# Selector nonlinearity needed for a given array size

In a square crosspoint array under $V/2$ biasing, addressing one cell also drives current through every other cell on its two lines. If the sum of these leakage currents may not exceed a fraction $f$ of the current in the addressed cell, the number $N$ of lines on each side is limited by

$$N\le 1+\frac{fK}{2},\qquad K=\frac{I(V)}{I(V/2)}. \tag{1}$$

Here $I(U)$ is the current of one cell at voltage $U$, $V$ is the voltage across the addressed cell, and $K$ is called the nonlinearity.

## Premises and conventions

The array has $N\ge 2$ word lines (rows $i$) and $N$ bit lines (columns $j$), with one cell at each crossing. Word line $i$ is at potential $w_i$ and bit line $j$ at potential $b_j$, so cell $(i,j)$ has the voltage $U_{ij}=w_i-b_j$. A cell current is positive when it flows from word line to bit line. A driver current is positive when it flows from the driver into its line.

1. **Ideal lines.** The lines have no resistance, each is held at its potential by an ideal voltage source, and all currents are steady.
2. **Identical cells.** All cells have the same characteristic $I(U)$, which is odd and strictly increasing. In particular $I(0)=0$.
3. **$V/2$ biasing.** Cell $(1,1)$ is selected by setting $w_1=V$ and $b_1=0$. All other lines are held at $V/2$. A cell that shares one line with the selected cell is *half-selected*, and a cell that shares none is *unselected*.
4. **Leakage budget.** The leakage ratio $\lambda_N$ is the sum of the currents in the half-selected cells of both selected lines, divided by the current in the selected cell. We require $\lambda_N\le f$, with $0<f<1$.

We take $V>0$. Because $I(U)$ is odd, reversing $V$ reverses every current and leaves every ratio of currents unchanged, so the limits on $N$ hold for both polarities.

For the numbers we use a model of a bipolar Ni/TiO₂/Ni selector with the assumed law

$$I(U)=I_0\sinh\frac{U}{V_0}, \tag{2}$$

an assumed voltage scale $V_0$ = 0.2 V and an assumed current scale $I_0$ = 1 nA. The operating voltage is $V$ = 2.5 V and the budget is $f$ = 0.1. Using (2) for the whole cell means that the storage element in series with the selector takes no voltage; the last section drops this premise. All numbers on this page are results of the model, not measured properties of the Ni/TiO₂/Ni stack.

## The 2 × 2 array

### Cell voltages and currents

The smallest square array that contains all three kinds of cell has four lines and four cells. Its potentials are $w_1=V$, $w_2=V/2$, $b_1=0$ and $b_2=V/2$. Taking the differences $w_i-b_j$ and applying the characteristic to each entry gives

$$(U_{ij})=\begin{pmatrix}V&V/2\\ V/2&0\end{pmatrix},\qquad (I_{ij})=\begin{pmatrix}I_s&I_h\\ I_h&0\end{pmatrix},$$

with the selected current $I_s=I(V)$ and the half-selected current $I_h=I(V/2)$. For the model selector, $I_s$ = 0.13417 mA and $I_h$ = 259 nA.

By Kirchhoff's current law, a word-line driver supplies the sum of its row of $(I_{ij})$, and a bit-line driver removes the sum of its column.

| Line | Potential | Driver current | Model value |
|---|---|---|---|
| Word line 1 | $V$ | $I_s+I_h$ | 0.13443 mA |
| Word line 2 | $V/2$ | $I_h$ | 259 nA |
| Bit line 1 | $0$ | $-(I_s+I_h)$ | −0.13443 mA |
| Bit line 2 | $V/2$ | $-I_h$ | −259 nA |

The four driver currents sum to zero. Multiplying each by its potential and adding gives the delivered power $V(I_s+I_h)$. This equals the power dissipated in the cells, $VI_s+2\,(V/2)\,I_h$.

### The leakage path

The $V/2$ supply takes $I_h$ out of bit line 2 and puts $I_h$ into word line 2, so its net current is zero. Suppose these two lines are joined to each other and disconnected from the supply. Their common potential $u$ must then satisfy $I(V-u)=I(u)$, and since $I$ is strictly increasing the unique solution is $u=V/2$.

The leakage is therefore equivalent to a single current $I_h$ that passes from the selected word line to the selected bit line through cells $(1,2)$ and $(2,1)$ in series. Premise 4 counts this current once in each of the two cells, which is the origin of the factor 2 in (1).

### The condition on the nonlinearity

The two half-selected cells give

$$\lambda_2=\frac{2I_h}{I_s}=\frac{2}{K}, \tag{3}$$

so the array meets the budget if and only if $K\ge 2/f$. A linear cell has $K=2$ and hence $\lambda_2=1$, which violates every budget with $f<1$. Even the smallest array thus needs a nonlinear cell.

For the law (2), the identity $\sinh 2x=2\sinh x\cosh x$ with $x=V/(2V_0)$ gives

$$K=\frac{\sinh(V/V_0)}{\sinh[V/(2V_0)]}=2\cosh\frac{V}{2V_0}. \tag{4}$$

The current scale $I_0$ cancels. The leakage ratio is $\lambda_2=1/\cosh[V/(2V_0)]$, and the budget is met when

$$V\ge 2V_0\operatorname{arcosh}\frac{1}{f}.$$

With our budget, the 2 × 2 array needs $K$ ≥ 20, which the model selector reaches at 1.20 V. At the operating voltage it has $K$ = 518.0 and $\lambda_2$ = 0.003861, well inside the budget.

## From four cells to any size

For general $N$, premise 3 reads $w_i=(V/2)(1+\delta_{i1})$ and $b_j=(V/2)(1-\delta_{j1})$, where $\delta$ is the Kronecker delta. The cell voltages are

$$U_{ij}=\frac{V}{2}\,(\delta_{i1}+\delta_{j1}).$$

These take the same three values as in the 2 × 2 array. Enlarging the array changes the number of cells of each kind and leaves the current in each cell as it was.

| Kind of cell | Voltage | Current | Number for $N=2$ | Number for any $N$ |
|---|---|---|---|---|
| Selected | $V$ | $I_s$ | 1 | 1 |
| Half-selected, on word line 1 | $V/2$ | $I_h$ | 1 | $N-1$ |
| Half-selected, on bit line 1 | $V/2$ | $I_h$ | 1 | $N-1$ |
| Unselected | $0$ | $0$ | 1 | $(N-1)^2$ |

The last column adds up to $N^2$. The unselected cells carry no current, so the leakage grows linearly with $N$:

$$\lambda_N=\frac{2(N-1)I_h}{I_s}=\frac{2(N-1)}{K}=(N-1)\,\lambda_2. \tag{5}$$

The large array behaves as one selected cell in parallel with $N-1$ copies of the leakage path of the 2 × 2 array. Imposing $\lambda_N\le f$ and solving for $N$ gives (1). Since $N$ is an integer, the largest admissible size is

$$N_{\max}=\lfloor N^*\rfloor,\qquad N^*=1+\frac{fK}{2}=1+\frac{f}{\lambda_2}, \tag{6}$$

where $\lfloor\cdot\rfloor$ rounds down; a value $N^*<2$ means that no array meets the budget. Solving for $K$ instead gives the nonlinearity needed for a given size:

$$K\ge K_{\min}=\frac{2(N-1)}{f}. \tag{7}$$

At $N=2$, (7) reduces to the condition $K\ge 2/f$ found from the four cells. Equations (5) to (7) rest on premises 1 to 4 and do not use the sinh law.

### Numerical comparison

For the model selector, $N^*$ = 26.90. The largest array therefore has $N_{\max}$ = 26 lines on each side and 676 cells. The second column below is obtained by evaluating (2) at each of the $N^2$ cell voltages, adding all currents except the selected one, and dividing by $I_s$. The third column is (5).

| $N$ | $\lambda_N$, summed cell by cell | $2(N-1)/K$ | Budget met? |
|---|---|---|---|
| 2 | 0.003861 | 0.003861 | yes |
| 3 | 0.007722 | 0.007722 | yes |
| 26 | 0.09652 | 0.09652 | yes |
| 27 | 0.1004 | 0.1004 | no |

The two columns agree, and the budget is first exceeded at $N_{\max}+1$.

### Driver current and power

Each selected line carries half of the leakage counted in $\lambda_N$. The magnitude $J$ of its driver current and the total power $P$ are

$$J=I_s+(N-1)I_h=I_s\left(1+\frac{\lambda_N}{2}\right),\qquad P=VI_s+2(N-1)\frac{V}{2}I_h=VJ.$$

A budget $f$ thus limits both the excess driver current and the excess power to the fraction $f/2$ of their values for the selected cell alone. At $N_{\max}$ the model gives $J$ = 0.1406 mA and $P$ = 0.352 mW, each 4.83 % above that value.

If the budget is instead applied to one line, for example to the bit line on which the current is sensed, the condition is $(N-1)I_h\le fI_s$ and the limit becomes $N\le 1+fK$. The model then allows 52 lines on each side. The rest of this page keeps the two-line convention of premise 4.

## Size and voltage for the sinh selector

Inserting (4) into (6) gives

$$N^*=1+f\cosh\frac{V}{2V_0}=1+\frac{f}{2}\,e^{V/(2V_0)}\left(1+e^{-V/V_0}\right). \tag{8}$$

For $V\gg V_0$ the last bracket tends to 1, so $N^*-1$ grows exponentially with the exponent $V/(2V_0)$. At our operating point the term $e^{-V/V_0}$ is 3.7 × 10⁻⁶. In the opposite limit $V/V_0\to 0$, the selector becomes linear, $K\to 2$ and $N^*\to 1+f<2$.

The exponential growth comes from the sinh law. For a power law $I\propto U^p$ at $U>0$, with $p>0$, the definition of $K$ gives $K=2^p$ at every voltage, and raising $V$ does not enlarge the admissible array.

To invert (8) for a given size, define $y=(N-1)/f=K_{\min}/2$, which exceeds 1. The budget is met when $\cosh[V/(2V_0)]\ge y$, that is, when

$$\frac{V}{V_0}\ge 2\operatorname{arcosh}y. \tag{9}$$

Equality defines a smallest voltage $V_{\min}$ at fixed $V_0$, or a largest voltage scale $V_{0,\max}$ at fixed $V$. At equality $\sinh[V/(2V_0)]=\sqrt{y^2-1}$, so the selected current is

$$\frac{I_s}{I_0}=2y\sqrt{y^2-1}. \tag{10}$$

The table evaluates (7), (9) and (10) for $f$ = 0.1.

| $N$ | $K_{\min}$ | $V_{\min}$ (V) at $V_0$ = 0.2 V | $V_{0,\max}$ (V) at $V$ = 2.5 V | $I_s/I_0$ at equality |
|---|---|---|---|---|
| 2 | 20 | 1.20 | 0.418 | 199 |
| 16 | 300 | 2.28 | 0.219 | 44999 |
| 64 | 1260 | 2.86 | 0.175 | 7.94 × 10⁵ |
| 256 | 5100 | 3.41 | 0.146 | 1.30 × 10⁷ |
| 1024 | 20460 | 3.97 | 0.126 | 2.09 × 10⁸ |

At its operating point the model selector satisfies the first two rows and fails the last three.

The voltage needed for a larger array follows from

$$\operatorname{arcosh}y=\ln 2y+\ln\frac{1+\sqrt{1-y^{-2}}}{2}.$$

The second term increases with $y$ and tends to zero. Doubling $N-1$ therefore raises $V_{\min}$ by more than $2V_0\ln 2$, and the increment approaches this value for large arrays. In the model, $2V_0\ln 2$ = 0.277 V.

By (10), the selected current at equality approaches $2I_0y^2$ for large $y$. While the required voltage grows logarithmically with $N-1$, the selected current at fixed $I_0$ grows quadratically. To enlarge the array at a fixed selected current, $I_0$ must be lowered in inverse proportion to the right-hand side of (10).

## A storage element in series

Now let every cell consist of the selector and the same series resistance $R>0$, which represents the storage element. Write $g(s)=I_0\sinh(s/V_0)$ for the current at selector voltage $s$. The cell voltage $s+Rg(s)$ is odd and strictly increasing in $s$, so premise 2 still holds. Equations (5) to (7) apply with the nonlinearity $K_R$ of the whole cell in place of $K$.

The selector voltages $s_1$ in the selected cell and $s_2$ in a half-selected cell solve

$$s_1+Rg(s_1)=V,\qquad s_2+Rg(s_2)=\frac{V}{2}, \tag{11}$$

and $K_R=g(s_1)/g(s_2)$. Since $g(2s_2)=2\cosh(s_2/V_0)\,g(s_2)>2g(s_2)$, doubling the second equation gives $2s_2+Rg(2s_2)>V$. Comparison with the first equation shows that $s_1<2s_2$. The second equation also gives $s_2<V/2$, and hence

$$K_R<\frac{g(2s_2)}{g(s_2)}=2\cosh\frac{s_2}{V_0}<2\cosh\frac{V}{2V_0}.$$

At a given cell voltage, any such resistance lowers the nonlinearity, so (8) is an upper bound on the size of an array of these cells.

For an assumed $R$ = 5000 Ω, the numerical roots of (11) are $s_1$ = 2.278 V and $s_2$ = 1.249 V. The selected current falls to 0.0443 mA, while the half-selected current, 257 nA, changes by less than 1 %. The nonlinearity is $K_R$ = 172, and (6) gives $N_{\max}$ = 9, compared with 26 for the selector alone.

Can a higher voltage recover the array size lost to the series resistance? The plot shows $N^*$ against $V$ for the selector alone and with $R$ = 5000 Ω in series, at fixed $f$ = 0.1, $V_0$ = 0.2 V and $I_0$ = 1 nA. The curves coincide at low voltage, but while the selector alone goes on to grow exponentially according to (8), the curve with the resistance passes through a maximum near the operating voltage of 2.5 V and then falls, so raising $V$ further only lowers the limit.

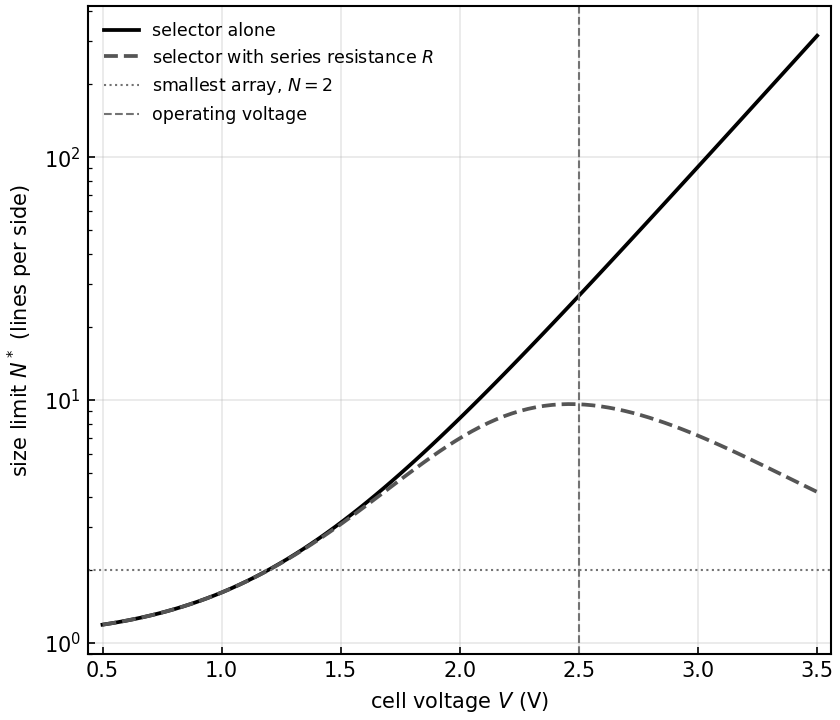

